Defocus and disparity in phase-detection pixels

Student: A phase-detection sensor gives me a left image and a right image. When focus is off, they are displaced from each other. How do I turn a defocus into that displacement?

Lecturer: By following rays from the lens pupil to the sensor. First, the premises.

1. Light travels along straight rays between pupil and sensor, and diffraction is left out.
2. The lens is thin and free of aberrations, with a circular stop of diameter D at the lens. That stop is the pupil.
3. One object point sends equal power through equal areas of the pupil.
4. Left pixels, L, register the rays from the pupil half u < 0. Right pixels, R, register those from u > 0. Each type registers its half completely and nothing from the other half, everywhere on the sensor.
5. I treat the L and R images as continuous distributions of power over the sensor plane.

Here u and v are coordinates in the pupil, measured from its centre. On the sensor, x and y point the same ways as u and v. The sharp image of the object point lies at distance z behind the pupil, and the sensor lies at z + Δ. So Δ > 0 means that the sensor is behind the sharp image. Finally, N = z/D.

Student: Isn't the f-number f/D, with f the focal length?

Lecturer: For a distant object the two agree. Let the object be at distance g in front of the lens. The thin-lens equation is 1/f = 1/z + 1/g. Multiply it by z:

z/f = 1 + z/g.

Writing m = z/g for the size of the magnification, we get N = z/D = (f/D)(1 + m). As g grows without bound, z tends to f, m tends to 0, and N tends to the marked value f/D. For a close object, use the N that contains 1 + m.

Student: Fine. Where does a ray land?

Lecturer: Take the ray that leaves the pupil at u and heads for the sharp image at x = X. Over the distance z its coordinate changes by X − u. It is a straight line, so over the distance z + Δ it changes by (X − u)(z + Δ)/z. It therefore meets the sensor at

x = u + (X − u)(1 + Δ/z) = X + (X − u)Δ/z.

The same holds in y. The term −uΔ/z says that the blur is a copy of the pupil, scaled by |Δ|/z and, for Δ > 0, inverted. Its diameter is D|Δ|/z = |Δ|/N.

Student: Then the whole blur is |Δ|/N wide. Each pixel type sees half of it, so each half is |Δ|/(2N) wide. Why not say the halves are displaced by |Δ|/(2N) and stop there?

Lecturer: That would place the centroid of each half midway across its width. But in a half-disc the chords parallel to the dividing line are longest next to that line, which pulls the centroid towards it. We have to integrate.

Let a = D/2 and take the half u > 0. The chord at u has length 2√(a² − u²). The area is half that of the disc, πa²/2. The first moment is

M = ∫₀ᵃ u · 2√(a² − u²) du.

Substitute w = a² − u², so that dw = −2u du. The limits u = 0 and u = a become w = a² and w = 0, and the minus sign reverses them:

M = ∫₀^(a²) √w dw = (2/3)a³.

Divide by the area:

⟨u⟩_R = (2a³/3)/(πa²/2) = 4a/(3π) = 2D/(3π).

By mirror symmetry, ⟨u⟩_L = −2D/(3π). Your midpoint would have been a/2. Since 8 < 3π, the value 4a/(3π) is smaller than that.

Student: But that is a centroid in the pupil. I measure on the sensor. What allows you to carry it over?

Lecturer: The centroid on the sensor is the average of x over the registered power. By premise 3, power is proportional to pupil area, so this is an average over the pupil half. The landing position x is linear in u, and the average of a linear function is that function of the average:

⟨x⟩_L = X + (X − ⟨u⟩_L)Δ/z
⟨x⟩_R = X + (X − ⟨u⟩_R)Δ/z.

Define the disparity as s = ⟨x⟩_L − ⟨x⟩_R. Subtracting,

s = (⟨u⟩_R − ⟨u⟩_L)Δ/z = [4D/(3π)]Δ/z.

With D/z = 1/N this becomes

s = 4Δ/(3πN).

Student: What if my object point is imaged near the edge of the frame? There the rays arrive at a slant.

Lecturer: The slant is in the term XΔ/z. It moves both centroids by the same amount and cancels in s. Under premises 3 and 4, which give every image point the same uniformly filled pupil halves, the disparity does not depend on X.

Student: And if the sensor is in front of the sharp image?

Lecturer: Then Δ < 0 and s < 0, so the two centroids have changed places. The sign of s tells you on which side of focus the sensor lies. The size tells you how far:

Δ = 3πN s/4.

Student: I still object. My software computes no centroids. It slides one image over the other and picks the shift with the greatest correlation. Surely that gives the same s?

Lecturer: It would if the two blurs were shifted copies of each other. They are mirror images, so the question needs its own calculation. Take Δ > 0 and a single object point, and sum each image along y. Measure x from the dividing line of the blur, in units of the blur radius b = Δ/(2N). The L image then has the profile

p(x) = √(1 − x²) for 0 ≤ x ≤ 1, and zero elsewhere,

up to a constant factor. The R image has the profile p(−x). Shift the R image by t towards positive x, which turns its profile into p(t − x). The correlation is

C(t) = ∫ p(x) p(t − x) dx.

For t between 0 and 1, both factors are nonzero for x between 0 and t. Differentiate, using p(0) = 1 and p′(y) = −q(y) with q(y) = y/√(1 − y²):

C′(t) = p(t) − ∫₀ᵗ q(y) p(t − y) dy.

Student: You need the zero of that. Can you say anything without a computer?

Lecturer: Yes. The factor p(t − y) is below 1 except at y = t, and ∫₀ᵗ q(y) dy = 1 − p(t). Hence

C′(t) > p(t) − [1 − p(t)] = 2p(t) − 1.

The right side is positive or zero as long as p(t) ≥ 1/2, which means t ≤ √3/2. So C is still rising at t = √3/2. In the same units the centroid separation is 2 · 4/(3π) = 8/(3π), which is smaller than √3/2. The correlation peak therefore lies at a larger shift than the centroid separation.

Student: Could there be several peaks?

Lecturer: No. Differentiate once more:

C″(t) = −2q(t) + ∫₀ᵗ q(y) q(t − y) dy.

Since q increases, q(t − y) ≤ q(t), and the integral is at most q(t)[1 − p(t)], which is less than q(t). So C″(t) < −q(t) < 0 for t between 0 and 1, and the slope falls steadily. As t approaches 1, p(t) goes to 0 while the integral stays positive, so the slope ends up negative. There is one peak in this interval.

For t between 1 and 2 the overlap runs from x = t − 1 to x = 1. Raising t shortens this range and lowers p(t − x) within it, so C falls. For t below 0 or above 2 there is no overlap at all.

Solving C′(t) = 0 numerically gives t* = 0.8743, against 8/(3π) = 0.8488 for the centroids. For this single point, the correlation shift is t*Δ/(2N), which is 1.030 times s.

How does the correlation peak sit relative to the centroid separation? The plot shows C(t) near its maximum for the single point with Δ > 0, with t in units of the blur radius b, and marks both shifts. At the centroid separation the curve is still rising, and it reaches its peak slightly further out, at t*.

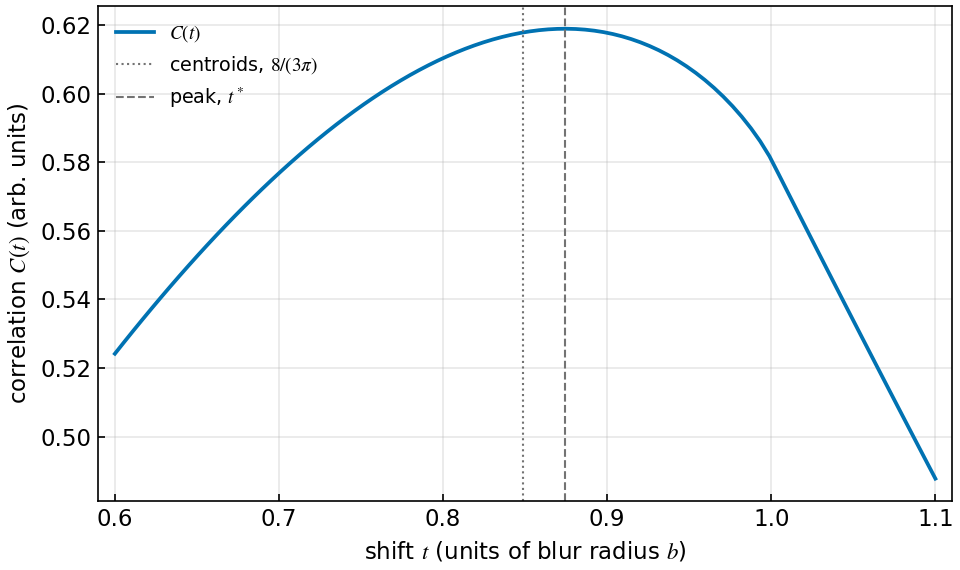

Student: So the formula with 4/(3π) belongs to centroids, and my correlator needs another factor.

Lecturer: For this point object and this correlation, yes. Both shifts are proportional to Δ/N, because the blur keeps its shape and changes its scale alone.

Student: Then give me numbers. I have a full-frame camera at f/2.8, and the sensor sits 50 µm behind the sharp image of a distant point.

Lecturer: The point is distant, so N = 2.8. The frame size does not enter, since X has cancelled. The blur diameter is

Δ/N = 17.9 µm,

and the centroid disparity is

s = 4Δ/(3πN) = 4 × 50 µm/(3π × 2.8) = 7.58 µm.

The L centroid lies on the positive-x side of the R centroid. Let us assume a model sensor that samples each of the two images at a pitch of 6 µm. The disparity is then 1.26 sampling pitches. Your correlator, working on the continuous profiles of the same point, would report a shift of 7.81 µm.